# Maxwellian electrons crossing a retarding barrier: comments in the margin

**Conventions.** Electrons leave a plane $x=0$ in the plasma and move towards a wafer at $x=d$. The wafer potential lies below that of the plane by $V\ge 0$. The charge of an electron is $-e$ with $e>0$, its mass is $m$, and $\theta=k_BT_e$ is the electron temperature in energy units. The potential energy depends on $x$ and not on time, and it rises monotonically from $0$ to $eV$. There are no collisions and no magnetic field between plane and wafer. The wafer absorbs every electron that reaches it and emits none.

At $x=0$ the electrons with $v_x>0$ have the distribution

$$f(\mathbf v)=n\left(\frac{m}{2\pi\theta}\right)^{3/2}\exp\left(-\frac{m v^2}{2\theta}\right).$$

Here $n$ is the density that $f$ would give if it held for all velocities. The claim is that the flux to the wafer and the mean kinetic energy of an electron arriving there are

$$\Gamma=\frac n4\,\bar v\,e^{-eV/\theta},\qquad \bar v=\sqrt{\frac{8\theta}{\pi m}},\qquad \langle K\rangle=2\theta .$$

## Comment 1, at the lower limit of the integral

**Problem 1.** Which electrons pass the barrier, and what is their velocity on arrival?

**Solution.** The force points along $x$, so $v_y$ and $v_z$ are conserved. Energy conservation then reduces to its normal part:

$$\tfrac12 m v_x'^2=\tfrac12 m v_x^2-eV ,$$

where the prime marks the value at the wafer. An electron arrives if the right-hand side is positive, that is, if

$$v_x>v_c=\sqrt{2eV/m}.$$

An electron with $0<v_x<v_c$ turns round and returns to $x=0$ with normal velocity $-v_x$. The condition restricts the normal energy $\frac12mv_x^2$. It places no restriction on the transverse energy.

## Comment 2, at the exponential factor

**Problem 2.** (a) Derive $\Gamma$. (b) What flux would follow if the condition were wrongly imposed on the total energy, $\frac12mv^2>eV$?

**Solution.** (a) The integrals over $v_y$ and $v_z$ each give 1 after normalisation. What remains is

$$\Gamma=n\sqrt{\frac{m}{2\pi\theta}}\int_{v_c}^{\infty}v_x\,e^{-mv_x^2/2\theta}\,dv_x .$$

Let $w=\frac12mv_x^2$, so that $v_x\,dv_x=dw/m$ and the lower limit becomes $eV$:

$$\Gamma=\frac{n}{m}\sqrt{\frac{m}{2\pi\theta}}\int_{eV}^{\infty}e^{-w/\theta}\,dw
=n\sqrt{\frac{\theta}{2\pi m}}\;e^{-eV/\theta}.$$

Since $\bar v/4=\sqrt{8\theta/(16\pi m)}=\sqrt{\theta/(2\pi m)}$, this is the claimed flux. The factor $v_x$ in the integrand makes the result a pure exponential: it turns the Gaussian in $v_x$ into an exponential in $w$.

(b) Use the polar angle $\alpha$ from the $x$ axis, with $v_x=v\cos\alpha$. The angular integral over the forward hemisphere is

$$2\pi\int_0^{\pi/2}\cos\alpha\,\sin\alpha\,d\alpha=\pi .$$

The wrong condition therefore gives

$$\Gamma_{\rm wrong}=\pi n\left(\frac{m}{2\pi\theta}\right)^{3/2}\int_{v_c}^{\infty}v^3e^{-mv^2/2\theta}\,dv
=\frac n4\,\bar v\left(1+\frac{eV}{\theta}\right)e^{-eV/\theta}.$$

The excess factor $1+eV/\theta$ comes from electrons whose total energy exceeds $eV$ while their normal energy does not. By Problem 1 they turn back.

## Comment 3, at the mean energy

**Problem 3.** (a) Show that $\langle K\rangle=2\theta$ for every $V\ge0$. (b) What mean energy did the same electrons have at $x=0$? (c) Why is the answer to (a) not $\frac32\theta$?

**Solution.** (a) Let $w'=w-eV$ be the normal kinetic energy at the wafer. Since $dw=dw'$, the flux per interval of $w'$ is

$$d\Gamma=\frac{n}{m}\sqrt{\frac{m}{2\pi\theta}}\;e^{-eV/\theta}\,e^{-w'/\theta}\,dw' ,\qquad w'>0 .$$

The barrier enters through a common factor. Dividing by $\Gamma$ removes it and leaves the probability density $e^{-w'/\theta}/\theta$, whose mean is $\theta$. The selection does not involve $v_y$ or $v_z$, so each transverse direction contributes $\theta/2$. Hence

$$\langle K\rangle=\theta+\tfrac12\theta+\tfrac12\theta=2\theta .$$

(b) Each of these electrons gave up $eV$ on the way, so at $x=0$ their mean kinetic energy was $2\theta+eV$. The barrier selects electrons with high normal energy and then removes exactly the excess $eV$ from each.

(c) The value $2\theta$ is a mean over *arrivals*. A mean over electrons *present* in a thin layer before the wafer weights each one by the time it spends there, which is proportional to $1/v_x'$. The density in that layer is

$$n_w=\int\frac{d\Gamma}{v_x'}=\frac n2\,e^{-eV/\theta},\qquad v_x'=\sqrt{2w'/m}.$$

With this weight, the mean of $w'$ is

$$\frac{\int_0^\infty w'^{1/2}e^{-w'/\theta}dw'}{\int_0^\infty w'^{-1/2}e^{-w'/\theta}dw'}=\frac\theta2 ,$$

and the mean kinetic energy per electron present is $\frac32\theta$. Both numbers describe the same half-Maxwellian. The energy delivered to a surface is counted per arrival, so it takes $2\theta$.

## Comment 4, at the symbol $n$

**Problem 4.** The wafer absorbs electrons, so some that left $x=0$ never return. Find the true electron density $n_p$ at $x=0$ when every electron moving away from the wafer there is one that the barrier has turned back. Rewrite $\Gamma$ in terms of $n_p$.

**Solution.** The electrons with $v_x>0$ contribute $n/2$. By Problem 1, those with $0<v_x<v_c$ return with reversed normal velocity and fill the interval $-v_c<v_x<0$ with the same Maxwellian. The interval $v_x<-v_c$ is empty. With $u=v_x\sqrt{m/2\theta}$,

$$n_p=\frac{n}{\sqrt\pi}\int_{-\sqrt{eV/\theta}}^{\infty}e^{-u^2}\,du
=\frac n2\left[1+\operatorname{erf}\sqrt{\frac{eV}{\theta}}\,\right].$$

Substituting for $n$ gives

$$\Gamma=\frac{n_p\,\bar v\,e^{-eV/\theta}}{2\left[1+\operatorname{erf}\sqrt{eV/\theta}\right]} .$$

For $V\to\infty$ the prefactor tends to $n_p\bar v/4$. For $V=0$ it is $n_p\bar v/2$, because no electron comes back and the whole density $n_p$ moves towards the wafer. The familiar quarter thus belongs to $n$, and it belongs to $n_p$ in the limit of a high barrier.

The plot below shows this prefactor in units of $n_p\bar v$ against $\sqrt{eV/\theta}$, which is the cutoff velocity $v_c$ in units of $\sqrt{2\theta/m}$. It falls from 1/2 without a barrier towards the dashed limit 1/4, and at $eV=\theta$ it is already down to 0.271.

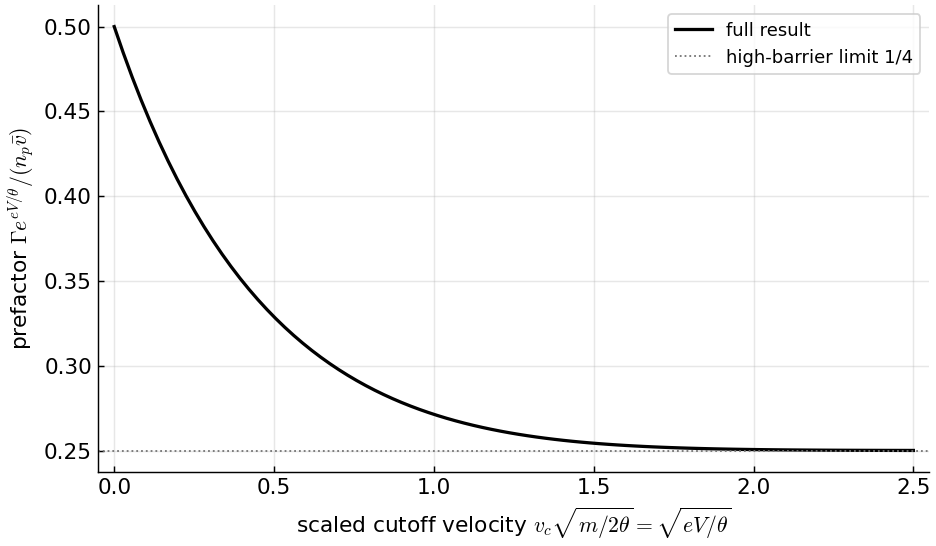

## Comment 5, at the floating wafer

**Problem 5.** A silicon wafer floats in an argon plasma with $\theta=$ 3 eV, behind a barrier of 15 V. Take an assumed density parameter $n=$ 10¹⁶ m$^{-3}$. The positive ions are Ar$^+$. They cross from the plane to the wafer without collisions, none are created on the way, and the wafer neutralises all that arrive. Find the electron flux, the ion flux and the energy budget in the steady state.

**Solution.** The ratio that controls the flux is $eV/\theta=$ 5, so the barrier passes a fraction $e^{-eV/\theta}=$ 0.00674 of the electrons that set out towards it. The mean speed is $\bar v=$ 1.16 × 10⁶ m/s, and

$$\Gamma=\frac n4\bar v\,e^{-eV/\theta}$$

equals 1.95 × 10¹⁹ m$^{-2}$ s$^{-1}$. The electron current density has the magnitude $e\Gamma=$ 3.13 A/m$^2$.

Two checks follow from the earlier comments. The total-energy condition of Problem 2 would have multiplied the flux by 6. The density correction of Problem 4 is $1-n_p/n=$ 7.8 × 10⁻⁴, so replacing $n$ by $n_p$ in the quarter formula changes the flux by less than one part in a thousand.

A floating wafer draws no net current in the steady state. The Ar$^+$ flux therefore equals $\Gamma$ as well. The field that takes $eV$ from each electron gives $eV$ to each ion, which yields this budget:

| Energy flux | Expression | Value (W/m$^2$) |
|---|---|---|
| Carried from $x=0$ by the electrons that will arrive | $(2\theta+eV)\,\Gamma$ | 65.7 |
| Delivered to the wafer by electrons | $2\theta\,\Gamma$ | 18.8 |
| Gained by ions between plane and wafer | $eV\,\Gamma$ | 46.9 |

The last two rows add up to the first. Each arriving electron brings on average $2\theta=$ 6 eV to the wafer, but it left the plane with $2\theta+eV=$ 21 eV. The fraction

$$\frac{eV}{2\theta+eV}$$

equals 0.714. This part of the energy carried off by the electrons reaches the wafer as kinetic energy of ions.

The three energy fluxes are proportional to the assumed $n$ and belong to this model plasma. The energies per electron and the fraction do not depend on $n$. A higher barrier lowers the number of arriving electrons and raises the energy each must have at the start, while the mean energy each delivers stays at $2\theta$.